## Question

I have a perpendicular free layer in mind, Ir-doped Fe on MgO, with a large voltage-control coefficient $\xi$. The voltage that drives the write current also shifts the anisotropy barrier, so the threshold depends on itself. The general statement I was given is

$$V_c=\frac{cRE_0}{1+s\,cR\,\xi A/d},\qquad c=\frac{4e\alpha}{\hbar\eta},$$

with $s=+1$ if the write polarity lowers the anisotropy and $s=-1$ if it raises it. What is the smallest model that gives this exactly, and what happens when the denominator reaches zero for $s=-1$?

## Answer

One macrospin with one polar angle is enough. Its torque balance is linear in $V$, which gives your formula. When the denominator is zero or negative, there is no finite threshold.

**Premises.** Let $V\ge0$ be the magnitude of a constant write voltage, $I=V/R$ with constant $R$, and $e,\gamma,\xi>0$. The angle $\theta$ is measured from the initial easy direction $\hat z$. The energy is

$$U=E_b(V)\sin^2\theta,\qquad E_b(V)=E_0-s\,\frac{\xi A}{d}V .$$

Here $A$ is the junction area, $d$ the barrier thickness, and $\xi$ the change of anisotropy energy per area and per field $V/d$. There is no applied field, field-like torque or thermal noise. The spin torque pushes towards $-\hat z$ with an angle-independent efficiency $\eta$.

**Equation of motion.** For total magnetic moment $\mathcal M$, the energy gives the field $(2E_b/\mathcal M)\,m_z\hat z$. Define

$$\omega=\frac{2\gamma E_b}{\mathcal M},\qquad a=\frac{\gamma\hbar\eta}{2e\mathcal M}\,\frac VR .$$

The Landau–Lifshitz–Gilbert equation with spin torque is then

$$\dot{\mathbf m}=-\omega m_z\,\mathbf m\times\hat z+\alpha\,\mathbf m\times\dot{\mathbf m}-a\,\mathbf m\times(\hat z\times\mathbf m).$$

Its two angular components are

$$\dot\theta=a\sin\theta-\alpha\sin\theta\,\dot\varphi,\qquad \sin\theta\,\dot\varphi=\omega\sin\theta\cos\theta+\alpha\dot\theta .$$

Eliminating $\dot\varphi$ leaves one closed equation:

$$(1+\alpha^2)\,\dot\theta=\sin\theta\,(a-\alpha\omega\cos\theta).$$

**Threshold.** A small tilt evolves as $e^{\Gamma t}$ with $\Gamma=(a-\alpha\omega)/(1+\alpha^2)$. Write $V_s=cRE_0$ for the threshold with the barrier held at $E_0$, and $\kappa=cR\xi A/d$ for the feedback strength. Inserting $E_b(V)$ gives

$$a-\alpha\omega=\frac{\gamma\hbar\eta}{2eR\mathcal M}\,\bigl[(1+s\kappa)V-V_s\bigr].$$

The prefactor is positive, so the bracket decides:

- If $1+s\kappa>0$, the tilt grows for $V>V_c=V_s/(1+s\kappa)$. This is your general statement.
- If $s=-1$ and $\kappa\ge1$, the bracket is negative for every $V\ge0$. The barrier then rises with voltage at least as fast as the torque can follow, and the initial state stays stable.

Growth leads to full reversal as long as $E_b\ge0$: then $a-\alpha\omega\cos\theta\ge a-\alpha\omega>0$, and $\theta$ rises all the way to $\pi$. For $s=-1$ this covers every $V>V_c$. For $s=+1$ it covers $V_c<V\le V_0$, where $V_0=E_0d/(\xi A)=V_s/\kappa$ is the voltage that removes the barrier. This range is never empty, because $V_s/(1+\kappa)<V_s/\kappa$.

**Numbers.** Take a model junction of the Ir-doped Fe/MgO kind. All its parameters are assumed: $E_0=$ 1.5 eV, $\alpha=$ 0.01, $\eta=$ 0.5, diameter 40 nm, $d=$ 1.5 nm, $\xi=$ 3 × 10⁻¹³ J/(V m), and two resistances, 20 and 50 kΩ. Both polarities use the same $R$ and $\eta$. The barrier shifts by 1.57 eV per volt, and $V_0=$ 0.956 V.

| $R$ (kΩ) | $\kappa$ | $V_s$ (V) | $V_c$, $s=+1$ (V) | $V_c$, $s=-1$ (V) |
|---|---|---|---|---|
| 20 | 0.611 | 0.584 | 0.363 | 1.50 |
| 50 | 1.53 | 1.46 | 0.578 | none |

**Comparison with the general statement.** The table uses the closed formula. Solving $a=\alpha\omega$ numerically at 20 kΩ, with the voltage-dependent barrier left in place, gives 0.363 V for $s=+1$ and 1.50 V for $s=-1$, in agreement with the first row. The barriers at these thresholds are 0.931 eV and 3.86 eV, so the two polarities switch against different barriers although both start from $E_0$.

The rising barrier for $s=-1$ is crossed by the torque line for 20 kΩ, but the line for 50 kΩ falls ever further behind it. Plotted against the write voltage are $E_b(V)$ for both polarities and $V/(cR)$, the largest barrier the torque can destabilise, with all other parameters of the model junction held fixed. Each crossing of a torque line with a barrier line is a threshold $V_c$, and both torque lines cross the falling barrier for $s=+1$.

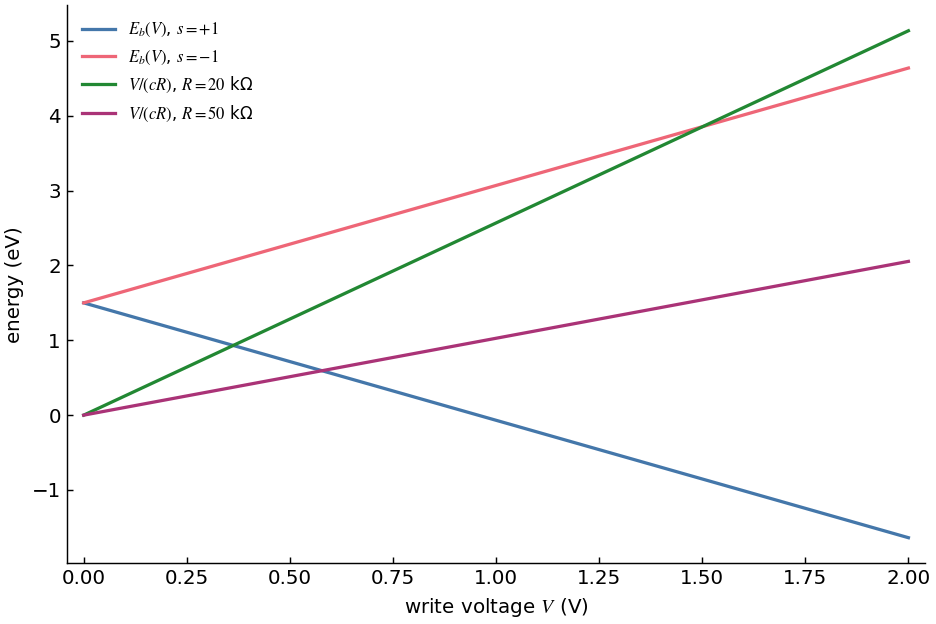

The last column ends at $\kappa=1$, which for this model means

$$R=\frac{d}{c\,\xi A}=\text{32.7 kΩ}.$$

Below that resistance both thresholds exist, and their reciprocals satisfy

$$\frac1{V_c^{+}}-\frac1{V_c^{-}}=\frac{2\kappa}{V_s}=\frac{2\xi A}{E_0d}.$$

Resistance, damping and torque efficiency cancel. Within these premises, the two write thresholds therefore give $\xi$ directly once $E_0$, $A$ and $d$ are known.